We approximate the hybridization of a correlated metal with three bath levels: one at zero energy, with squared coupling $V_0^2$, and a symmetric pair at $\pm e_1$. The target, $\Delta(i\omega_n)=-ih(\omega_n)$, comes from a five-level exact-diagonalization DMFT solution of the half-filled, paramagnetic Hubbard model on the Bethe lattice. The error maps in Fig. 1 also bound a residual that they do not display: the misfit at the lowest Matsubara frequency, $\omega_0=0.0271$ eV, where $h(\omega_0)=0.359$ eV.

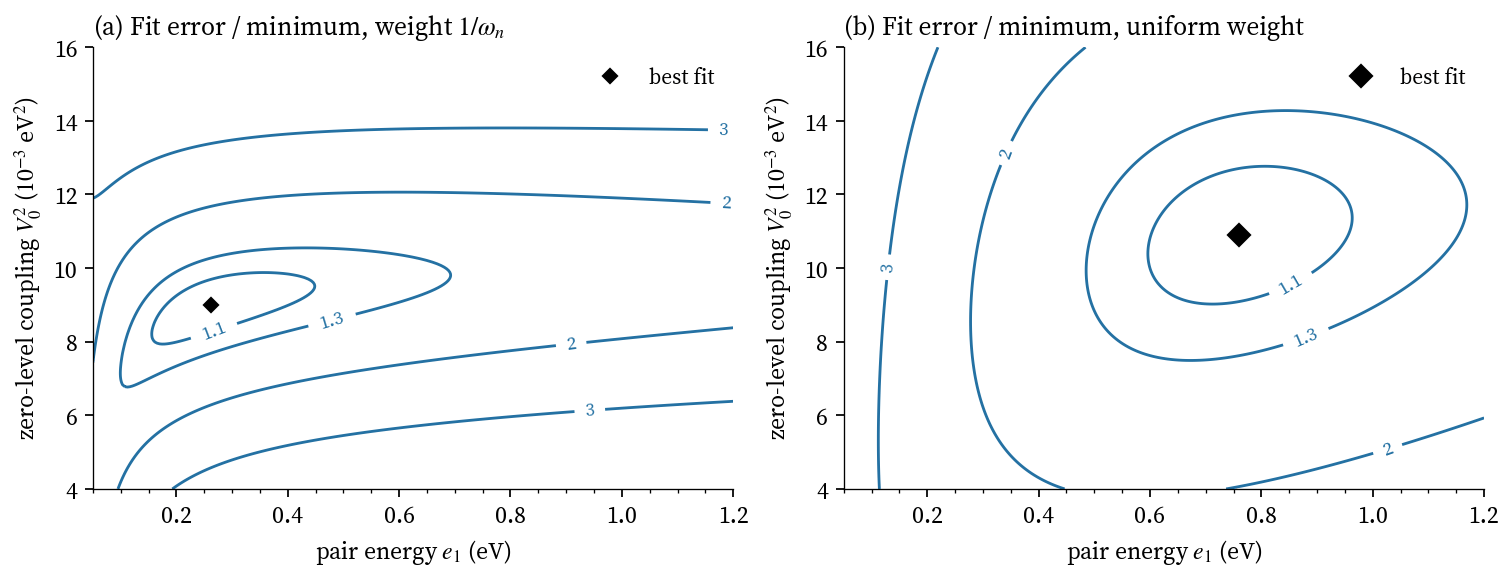

**Figure 1.** Root-mean-square error of the three-level fit, divided by its minimum in each panel, for weights (a) $1/\omega_n$ and (b) uniform over 96 Matsubara frequencies. The pair's non-negative squared coupling is optimized at every point. Diamonds mark the best fits; the minimum errors, 30.5 meV in (a) and 16.1 meV in (b), refer to different weights and do not rank the fits. Half-bandwidth 1 eV, $U=2.5$ eV, $T=100$ K.

The zero level contributes $V_0^2/\omega_0$ to the fitted hybridization, and the pair can only add to it. A horizontal line at $V_0^2=\omega_0h(\omega_0)=9.7\times10^{-3}$ eV$^2$ therefore marks a threshold: every fit above it overshoots the target at $\omega_0$, whatever the pair does. The two diamonds fall on opposite sides. Dividing the height of the diamond in (b) above this line by $\omega_0$ gives a minimum overshoot of about 0.04 eV, or 12% of the target. In (a), the corresponding distance below the line leaves roughly 0.03 eV for the pair to supply before the target is exceeded.

The best uniform fit thus has too much hybridization at $\omega_0$, but already too little at the next frequency, $3\omega_0$, where it gives about 0.16 eV against a target of 0.25 eV. The upward tilt of the inner contours shows the compensation involved: a pair at higher energy contributes less at low frequency, and a stronger zero level makes up for it.